\section*{Question: heavy-hole $g$ factors and exciton lines of a [001] CdTe well in a magnetic field}

I want the Zeeman pattern of the lowest heavy-hole exciton in a model CdTe quantum well grown along [001]. My notes say that the $\Gamma_8$ valence band gets the term
\begin{equation*}
H_B=-2\mu_B\Big(\kappa\,\mathbf J\cdot\mathbf B+q\sum_{i=x,y,z}J_i^3B_i\Big)
\end{equation*}
because the components of $\mathbf k$ no longer commute. I do not see why there are two terms, or what they mean for the exciton.

The data are:
\begin{itemize}
\item magnetic field $B=5\,\mathrm{T}$, along [001] or along [100];
\item assumed valence parameters $\kappa=1.2$ and $q=0.05$;
\item assumed isotropic conduction-electron factor $g_e=-1.5$;
\item assumed distance $\Delta=20\,\mathrm{meV}$ between the heavy-hole and light-hole subbands at zero field.
\end{itemize}

My questions are:
\begin{enumerate}
\item Why are there two terms linear in $\mathbf B$?
\item What are the heavy-hole factors $|g_z|$ and $|g_\parallel|$ for fields along the growth axis and in the plane?
\item Where do the exciton lines lie for the two field directions?
\item How much does the coupling of heavy and light holes through $H_B$ change the in-plane hole splitting?
\end{enumerate}

\section*{Answer}

\subsection*{Conventions and premises}

The electron charge is $-e$ with $e>0$, and $\mathbf k=-i\nabla+e\mathbf A/\hbar$. The axes $x,y,z$ are the cubic axes, with $z$ along [001]. Energies are electron energies, so a hole is a missing electron. The four $\Gamma_8$ states carry $J_z=m$ with $m=3/2,\,1/2,\,-1/2,\,-3/2$, and $\mu_B=e\hbar/2m_0$. A $g$ factor without a sign is defined by a splitting $|g|\mu_BB$.

I keep products of two components of $\mathbf k$, leave out terms linear in $\mathbf k$, and use the same $\kappa$ and $q$ throughout the structure. Electron--hole exchange is left out.

\subsection*{1. Why there are two terms}

In a field the components of $\mathbf k$ obey
\begin{equation}
[k_x,k_y]=-\frac{ie}{\hbar}\left(\partial_xA_y-\partial_yA_x\right)=-\frac{ie}{\hbar}B_z ,
\end{equation}
and cyclically, which is $\mathbf k\times\mathbf k=-ie\mathbf B/\hbar$. The second-order Hamiltonian of the band is $\sum_{ij}D_{ij}k_ik_j$ with constant $4\times4$ matrices $D_{ij}$. Each product splits into a symmetric and an antisymmetric part:
\begin{equation}
\sum_{ij}D_{ij}k_ik_j=\frac12\sum_{ij}D_{ij}\{k_i,k_j\}-\frac{ie}{2\hbar}\sum_{ijl}\varepsilon_{ijl}D_{ij}B_l .
\end{equation}
The last sum vanishes at zero field and is linear in $\mathbf B$ otherwise. The spin moment of the electron adds another term linear in $\mathbf B$. I write their total as $\sum_lM_lB_l$ with Hermitian matrices $M_l$, and let symmetry fix these matrices.

\textbf{Fourfold rotoinversion about $z$.} This operation of the group $T_d$ leaves the axial component $B_z$ unchanged, so $M_z$ must commute with it. It multiplies the state $m$ by $e^{-i\pi m/2}$, apart from a common sign. An element of $M_z$ between $m$ and $m'$ therefore survives if $m-m'$ is a multiple of 4. The largest difference is 3, so $M_z$ is diagonal.

\textbf{Time reversal.} It exchanges $m$ with $-m$ and reverses $\mathbf B$. The diagonal elements must change sign with $m$:
\begin{equation}
M_z=\mathrm{diag}(a,\,b,\,-b,\,-a).
\end{equation}
Two real numbers remain. The matrices $J_z$ and $J_z^3$ have this form, and they are linearly independent because
\begin{equation}
\det\begin{pmatrix}3/2&27/8\\1/2&1/8\end{pmatrix}=-\frac32\neq0 .
\end{equation}
Hence $M_z=-2\mu_B(\kappa J_z+qJ_z^3)$, which defines $\kappa$ and $q$.

\textbf{Threefold rotation about [111].} It carries $x$ into $y$ and $y$ into $z$, so $M_x$ and $M_y$ have the same two coefficients. This gives
\begin{equation}
H_B=-2\mu_B\Big(\kappa\,\mathbf J\cdot\mathbf B+q\sum_iJ_i^3B_i\Big).
\label{eq:HB}
\end{equation}
The other operations of $T_d$ remove neither term. Each of them permutes the axes with signs, and $J_i$, $J_i^3$ and $B_i$ all take the same sign. So there are two invariants linear in $\mathbf B$, and no third.

\subsection*{2. Projection on the heavy-hole subband}

Confinement along [001] separates $m=\pm3/2$ from $m=\pm1/2$. I first keep the pair $m=\pm3/2$ and drop its coupling to the light holes.

The symmetric products of $\mathbf k$ do not split this pair. Their matrices are even under time reversal, so they are built from the unit matrix and products of two components of $\mathbf J$. Such products change $m$ by at most 2 and have equal diagonal elements for $m$ and $-m$.

For the field along $z$, Eq.~(\ref{eq:HB}) gives
\begin{equation}
E_v(\pm3/2)=\mp2\mu_BB\left(\frac32\kappa+\frac{27}{8}q\right)=\mp\frac12G\mu_BB,\qquad G=6\kappa+\frac{27}{2}q .
\end{equation}

For a field in the plane, $J_x$ and $J_y$ change $m$ by 1 and cannot connect $3/2$ with $-3/2$. The cubes can, through three raising steps:
\begin{equation}
\langle3/2|J_x^3|{-3/2}\rangle=\frac18\langle3/2|J_+^3|{-3/2}\rangle=\frac{\sqrt3\cdot2\cdot\sqrt3}{8}=\frac34 .
\end{equation}
The same element of $J_y^3$ is $3i/4$. With Pauli matrices acting on $(3/2,-3/2)$ the projected Hamiltonian is
\begin{equation}
H_{hh}=-\frac{\mu_B}{2}\left[G\,B_z\sigma_z+3q\,(B_x\sigma_x-B_y\sigma_y)\right].
\label{eq:Hhh}
\end{equation}
Its eigenvalues give
\begin{equation}
|g_z|=\left|6\kappa+\frac{27}{2}q\right|,\qquad |g_\parallel|=3|q| ,
\end{equation}
and $|g_\parallel|$ does not depend on the direction within the plane. With the assumed parameters,
\begin{align}
|g_z|&=6\times1.2+\frac{27}{2}\times0.05=7.88,\\
|g_\parallel|&=3\times0.05=0.150.
\end{align}
The ratio $|g_z|/|g_\parallel|$ is 52.5. The parameter $\kappa$ drops out of the in-plane splitting at this level.

The energy scale of the field is
\begin{equation}
\mu_BB=0.05788\,\mathrm{meV/T}\times5\,\mathrm T=0.289\,\mathrm{meV}.
\end{equation}
The hole splittings are therefore
\begin{align}
|g_z|\mu_BB&=7.88\times0.289\,\mathrm{meV}=2.28\,\mathrm{meV},\\
|g_\parallel|\mu_BB&=0.150\times0.289\,\mathrm{meV}=43.4\,\mu\mathrm{eV}.
\end{align}

\subsection*{3. Exciton lines}

The conduction electron has $H_e=\frac12g_e\mu_B\,\boldsymbol\sigma\cdot\mathbf B$. A line energy is the conduction energy minus the energy of the valence state that loses its electron, plus the Coulomb energy. The direct Coulomb attraction acts on the envelopes and not on the spin labels. I collect everything common to the four pair states in $E_X$.

\textbf{Field along [001].} Let the light travel along $+z$, with $\sigma^+$ light adding $+\hbar$ of angular momentum along $z$. Then $\sigma^+$ light drives $m=-3/2\to s_z=-1/2$, and $\sigma^-$ light drives $m=+3/2\to s_z=+1/2$. The lines are
\begin{align}
E(\sigma^+)&=E_X-\frac12(g_e+G)\mu_BB,\\
E(\sigma^-)&=E_X+\frac12(g_e+G)\mu_BB .
\end{align}
Their difference is
\begin{equation}
E(\sigma^+)-E(\sigma^-)=-(g_e+G)\mu_BB=-(-1.5+7.88)\times0.289\,\mathrm{meV}=-1.85\,\mathrm{meV}.
\end{equation}
In this model the $\sigma^+$ line lies below the $\sigma^-$ line. The other two pairs would need a change of angular momentum by $\pm2\hbar$, so they do not absorb one photon in the dipole approximation.

\textbf{Field along [100].} Each electron eigenstate is now an equal-weight superposition of $s_z=\pm1/2$, and each valence eigenstate one of $m=\pm3/2$. Every pair state then contains both dipole-allowed combinations, so all four lines couple to light along $z$. They lie at
\begin{equation}
E-E_X=\frac12\left(\pm|g_e|\pm3|q|\right)\mu_BB
\end{equation}
with independent signs. The outer lines lie at $\pm0.239\,\mathrm{meV}$ and the inner ones at $\pm0.195\,\mathrm{meV}$. On each side, the distance between the outer and the inner line equals the hole splitting of $43.4\,\mu\mathrm{eV}$.

\subsection*{4. Light-hole admixture through $H_B$}

For the field along $z$, $H_B$ is diagonal in $m$ and mixes nothing, so $|g_z|$ stays as it is. For the field along $x$, the $\kappa$ term connects $3/2$ with $-3/2$ in three steps through the light-hole states.

I give both subbands the same envelope, put the heavy-hole level at zero and the light-hole level at $-\Delta$, and leave out mixing by the symmetric products of $\mathbf k$. The three elements of $J_x$ are $\sqrt3/2$, $1$ and $\sqrt3/2$, and both energy denominators are $\Delta$. Third-order perturbation theory gives the coupling
\begin{equation}
\frac{(-2\mu_B\kappa B)^3}{\Delta^2}\cdot\frac34 ,
\end{equation}
which adds to the direct coupling $-2\mu_BqB\cdot\frac34$. To leading order in $\mu_BB/\Delta$, and with $q$ dropped inside the correction, the splitting becomes
\begin{equation}
\delta E_\parallel=3\mu_BB\left|q+\kappa^3\left(\frac{2\mu_BB}{\Delta}\right)^2\right| .
\end{equation}
The correction in the bracket is
\begin{equation}
1.2^3\times\left(\frac{2\times0.289\,\mathrm{meV}}{20\,\mathrm{meV}}\right)^2=0.00145,
\end{equation}
to be compared with $q=0.05$. The splitting rises from $43.4\,\mu\mathrm{eV}$ to $44.7\,\mu\mathrm{eV}$. Diagonalising the full $4\times4$ matrix, with $q$ kept everywhere, gives $45.0\,\mu\mathrm{eV}$, which agrees with the formula within one percent.

The third-order step from the direct coupling to the mixed splitting is illustrated by plotting the in-plane hole splitting, divided by $\mu_BB$, against the field along [100], with $\kappa=1.2$, $q=0.05$ and $\Delta=20\,\mathrm{meV}$ held fixed. At low field the formula and the full matrix both approach the unmixed value $3|q|$. As the field grows both rise above it, and the full result moves increasingly above the formula.

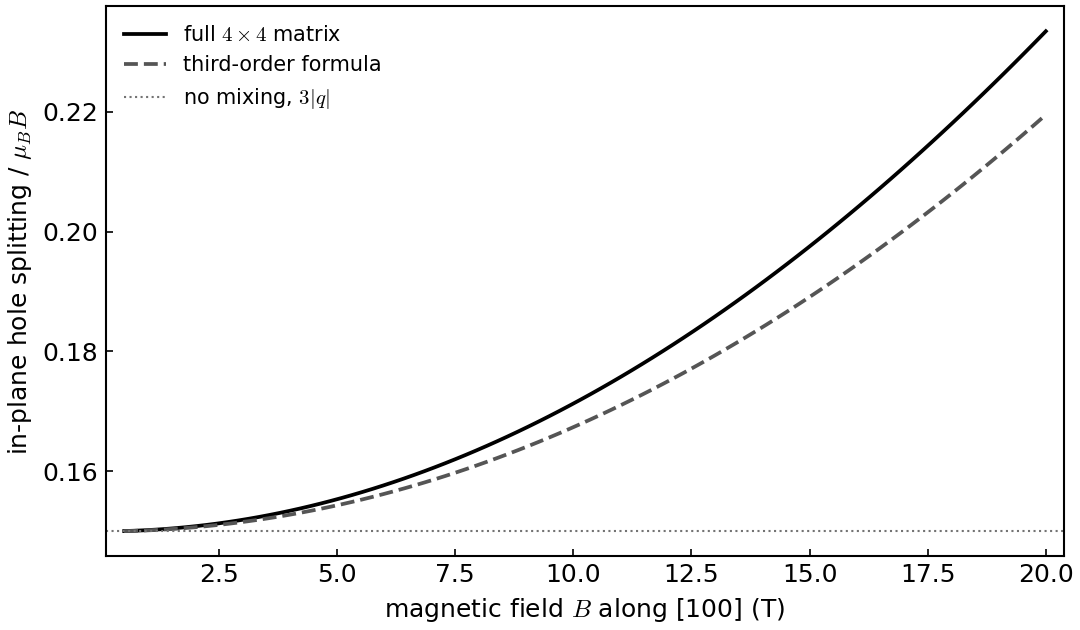

\subsection*{Results for the model well at $5$ T}

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & $\mathbf B\parallel[001]$ & $\mathbf B\parallel[100]$\\
\hline
heavy-hole $|g|$, no mixing & 7.88 & 0.150\\
hole splitting, no mixing & 2.28 meV & 43.4 $\mu$eV\\
hole splitting, mixing through $H_B$ & 2.28 meV & 45.0 $\mu$eV\\
dipole-allowed exciton lines & 2 & 4\\
\hline
\end{tabular}
\end{center}